Optimal oxide thickness between reduction steps in metal ALD

RESULT

A metal film is made in identical blocks. Each block consists of n oxide ALD cycles of duration t_c, a fixed overhead t_0, and a reduction step that converts the whole new oxide layer to metal. Let the reduction take the time

T_red(n) = a n + b n²,

where a n comes from the reaction at the oxide–metal interface and b n² from diffusion through the metal already formed. The block time divided by the number of oxide cycles is

τ(n) = t_c + a + t_0/n + b n.

For continuous n > 0 it has one minimum, at

n* = √(t_0/b), with τ(n*) = t_c + a + 2√(t_0 b).

For whole numbers of cycles, the optimum is the smallest integer n_i that satisfies

n_i (n_i + 1) ≥ t_0/b.

If equality holds, n_i + 1 gives the same time per cycle.

For CoO reduced by H₂ under the premises below, the optimal oxide thickness is

h* = √[2 D c_s t_0/(N r)].

It does not contain the growth per cycle, the cycle duration or the interface rate constant. The symbols are defined in the next section.

PREMISES AND CONVENTIONS

1. Growth. Each oxide cycle adds the same thickness g, so a block starts its reduction with an oxide thickness h = g n. The layer is flat and lies on top of the metal from earlier blocks. A nucleation delay is added in a later section.

2. Reaction. The oxide is converted by CoO + H₂ ⇌ Co + H₂O. One H₂ molecule is consumed and one H₂O molecule is released per CoO unit. The oxide contains N CoO units per volume.

3. Geometry. The reaction takes place at a flat front that starts at the outer surface and moves inward. The variable y is the thickness of original oxide already converted. The metal above the front has thickness L = r y, where r is the metal thickness formed per oxide thickness consumed.

4. Concentrations. At each depth, c and w are the H₂ and H₂O concentrations of an ideal gas that would be in equilibrium with the molecules at that depth. At the outer surface c = c_s = p/(k_B T), where p is the H₂ pressure, T the temperature and k_B the Boltzmann constant. Water is swept away there, so w = 0. At the front the values are c_i and w_i.

5. Transport. H₂ and H₂O cross the metal layer as molecules. Their fluxes are proportional to the gradients of c and w, with constant effective coefficients D_H and D_W. These coefficients include the solubility and the open fraction of the layer. Transport is quasi-steady: at each moment the flux is the same at every depth of the metal.

6. Interface kinetics. The net number of CoO units converted per area and time is J = k (c_i − w_i/K). Here k is a rate constant with the dimension of a velocity, and K is the equilibrium ratio w/c for the reaction.

7. Timing. The temperature and the H₂ pressure are constant during the reduction, which ends when all oxide of the block is converted. The overhead t_0 contains the gas changes and waiting times of one block and does not depend on n. All of t_c, t_0, a and b are positive times.

PROOF, STEP 1: THE FLUX THROUGH THE METAL

Because the flux of H₂ is independent of depth and D_H is constant, the profile of c is linear. The same holds for w. By stoichiometry, the inward flux of H₂, the outward flux of H₂O and the conversion rate all equal J:

J = D_H (c_s − c_i)/L,
J = D_W w_i/L,
J = k (c_i − w_i/K).

The first two equations give the concentrations at the front:

c_i = c_s − J L/D_H,
w_i = J L/D_W.

Inserting them in the third equation, divided by k, gives

J/k = c_s − J L/D_H − J L/(K D_W).

Define an effective diffusion coefficient D by

1/D = 1/D_H + 1/(K D_W).

Collecting the terms in J then yields

J = c_s/(1/k + L/D).

The interface and the metal layer act as two resistances in series, 1/k and L/D. The reverse reaction changes the value of D but leaves the form of the law intact.

PROOF, STEP 2: THE REDUCTION TIME

Conversion of an oxide thickness dy consumes N dy molecules of H₂ per area. Hence N dy/dt = J. With L = r y, this becomes

dt = (N/c_s) (1/k + r y/D) dy.

The front starts at y = 0 and finishes at y = h. Integration gives

T_red = N h/(k c_s) + N r h²/(2 D c_s).

The factor 1/2 in the second term arises because the metal layer grows from zero to its full thickness r h during the step. Substituting h = g n gives

T_red = a n + b n²,

with

a = N g/(k c_s),
b = N r g²/(2 D c_s).

Both coefficients have the dimension of time because n is a pure number. The linear term is the time the reaction would take if diffusion offered no resistance. The quadratic term is the time added by the resistance of the metal.

PROOF, STEP 3: THE TIME PER OXIDE CYCLE

The duration of a block is the sum of deposition, overhead and reduction:

T_block = n t_c + t_0 + a n + b n².

Division by n gives the function to be minimised:

τ(n) = t_c + a + t_0/n + b n.

The first two terms do not depend on n. The overhead share t_0/n falls with n, while the diffusion share b n rises with n.

This function is also the right measure of throughput. A block leaves a metal thickness r g n and takes the time n τ(n). The mean metal growth rate is therefore

v = r g/τ(n).

Since r g is fixed, the smallest τ gives the largest v.

PROOF, STEP 4: THE MINIMUM

For positive n, t_0 and b, expand the square

(√(t_0/n) − √(b n))² = t_0/n + b n − 2√(t_0 b).

Therefore

τ(n) = t_c + a + 2√(t_0 b) + (√(t_0/n) − √(b n))².

The square is never negative. It vanishes when t_0/n = b n, that is, when n² = t_0/b. The positive solution is n* = √(t_0/b). This proves the position of the minimum, its value and its uniqueness for continuous n.

At the minimum, the overhead share equals the diffusion share. Multiplying t_0/n* = b n* by n* gives

b n*² = t_0.

The diffusion part of the reduction time thus equals the fixed overhead. The full reduction time at the continuous optimum is a n* + t_0.

PROOF, STEP 5: WHOLE NUMBERS OF CYCLES

The number of cycles in a real block is an integer. The change of τ on adding one cycle to the block is

τ(n + 1) − τ(n) = b + t_0/(n + 1) − t_0/n
= b − t_0/[n(n + 1)].

This difference increases with n because n(n + 1) increases. It is negative as long as n(n + 1) < t_0/b. Consequently τ falls until the first integer n_i with n_i(n_i + 1) ≥ t_0/b, and it does not fall afterwards. If equality holds at n_i, the difference is zero and the next integer is equally good.

To obtain n_i directly, solve n² + n − t_0/b = 0 for its positive root:

n_r = [√(1 + 4 t_0/b) − 1]/2.

The optimum n_i is the smallest integer not less than n_r.

The integer and continuous optima differ by less than one cycle. By the definition of n_i,

(n_i − 1) n_i < t_0/b ≤ n_i(n_i + 1).

The left side is at least (n_i − 1)², and the right side is less than (n_i + 1)². Since t_0/b = n*², it follows that n_i − 1 < n* < n_i + 1.

If a process condition limits the block to at most n_max cycles and n_max < n_i, the best permitted choice is n_max, because τ falls at each step up to n_i.

PROOF, STEP 6: THE OPTIMAL THICKNESS

Insert the expression for b into h* = g n*:

h* = g √(t_0/b)
= g √[2 D c_s t_0/(N r g²)]
= √[2 D c_s t_0/(N r)].

The growth per cycle cancels. A process with half the value of g needs twice as many cycles to reach the same optimal thickness.

The interface constant k enters a but not b. A faster interface reaction shortens every block by an amount proportional to n, which lowers τ equally for all n and leaves h* unchanged.

At fixed temperature and fixed transport coefficients, c_s is proportional to p. Hence h* is proportional to √(p t_0). The interface share a is proportional to 1/p, and the combined overhead and diffusion share at the minimum, 2√(t_0 b), is proportional to √(t_0/p).

THE COST OF MISSING THE OPTIMUM

Let a block contain n = f n* cycles, with f > 0. Since t_0/n* = b n* = √(t_0 b), the time per cycle is

τ(f n*) = t_c + a + √(t_0 b) (f + 1/f).

Subtracting the minimum gives

τ(f n*) − τ(n*) = √(t_0 b) (f + 1/f − 2)
= √(t_0 b) (√f − 1/√f)².

Replacing f by 1/f leaves this expression unchanged. A block with twice the optimal number of cycles and one with half that number therefore have the same time per cycle. For both, the excess is √(t_0 b)/2, one quarter of the combined share 2√(t_0 b) at the minimum.

NUCLEATION DELAY ON THE METAL

Suppose that the first m cycles of each block add no oxide and that the following n cycles each add the thickness g. The block time is then

T_block = (n + m) t_c + t_0 + a n + b n².

The time per growing cycle is

T_block/n = t_c + a + (t_0 + m t_c)/n + b n.

This is the former function with t_0 replaced by t_0 + m t_c. The optimal number of growing cycles becomes

n* = √[(t_0 + m t_c)/b].

The delay thus acts as additional overhead and increases the optimal oxide thickness.

FINDING a AND b FROM TWO REDUCTION TIMES

The optimum can be found without separate values of D, k and N. Let T_1 and T_2 be the times for complete reduction of blocks with n_1 and n_2 cycles, where n_1 ≠ n_2. Dividing the reduction law by n gives

T_1/n_1 = a + b n_1,
T_2/n_2 = a + b n_2.

Subtraction eliminates a:

b = (T_2/n_2 − T_1/n_1)/(n_2 − n_1).

Then a = T_1/n_1 − b n_1. Both times must refer to the same temperature, pressure and growth per cycle, because a and b depend on these conditions.

NUMERICAL ILLUSTRATION: CoO CYCLES REDUCED TO Co BY H₂

The process has a cycle duration t_c = 10 s, an overhead t_0 = 60 s per block, a temperature T = 500 K and an H₂ pressure p = 100 Pa. There is no nucleation delay.

The model film has the density of rock salt CoO with the cubic lattice constant ℓ = 4.254 Å (compiled value, Liu 2019). The cubic cell contains four CoO units, so

N = 4/ℓ³ = 5.20 × 10²² cm⁻³.

The remaining parameters are assumed:

growth per cycle g = 0.05 nm;
thickness ratio r = 0.6;
interface rate constant k = 0.05 cm/s;
effective H₂ coefficient D_H = 5 × 10⁻¹⁰ cm²/s;
effective H₂O coefficient D_W = 10⁻¹⁰ cm²/s;
equilibrium ratio K = 100.

First, the surface concentration and the effective diffusion coefficient are

c_s = p/(k_B T) = 1.45 × 10¹⁶ cm⁻³,
D = 1/[1/D_H + 1/(K D_W)] = 4.76 × 10⁻¹⁰ cm²/s.

The reduction coefficients follow from step 2:

a = N g/(k c_s) = 0.359 s,
b = N r g²/(2 D c_s) = 0.0565 s.

The continuous optimum is

n* = √(t_0/b) = 32.6,
h* = g n* = 1.63 nm,
τ(n*) = t_c + a + 2√(t_0 b) = 14.04 s.

For the integer optimum, n_r = 32.1, which gives n_i = 33 cycles. The oxide thickness before reduction is then 1.65 nm, and the metal thickness gained per block is 0.990 nm. The reduction step lasts 73.4 s.

The time per oxide cycle for different block lengths is:

n = 1: τ = 70.4 s;
n = 10: τ = 16.9 s;
n = 33: τ = 14.0 s;
n = 100: τ = 16.6 s.

At the integer optimum, the mean metal growth rate is r g/τ = 0.00214 nm/s. Reduction after every single oxide cycle would give 4.26 × 10⁻⁴ nm/s. These values belong to the model with the assumed parameters: its best schedule is 33 CoO cycles followed by one complete reduction in H₂.

How do the overhead and diffusion shares combine to set the best block length? The plot shows τ(n), its two varying shares and the constant part t_c + a for t_c = 10 s, t_0 = 60 s, T = 500 K and p = 100 Pa, with the other parameters as listed above. The total is lowest where the falling overhead share crosses the rising diffusion share, at n* = 32.6, and it rises equally towards shorter and longer blocks on the logarithmic axis.

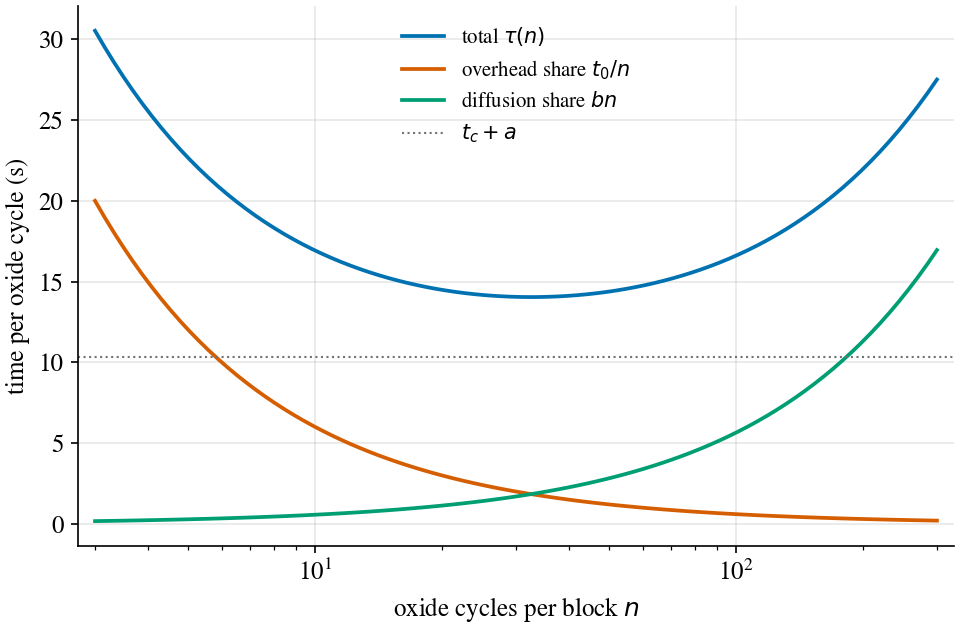

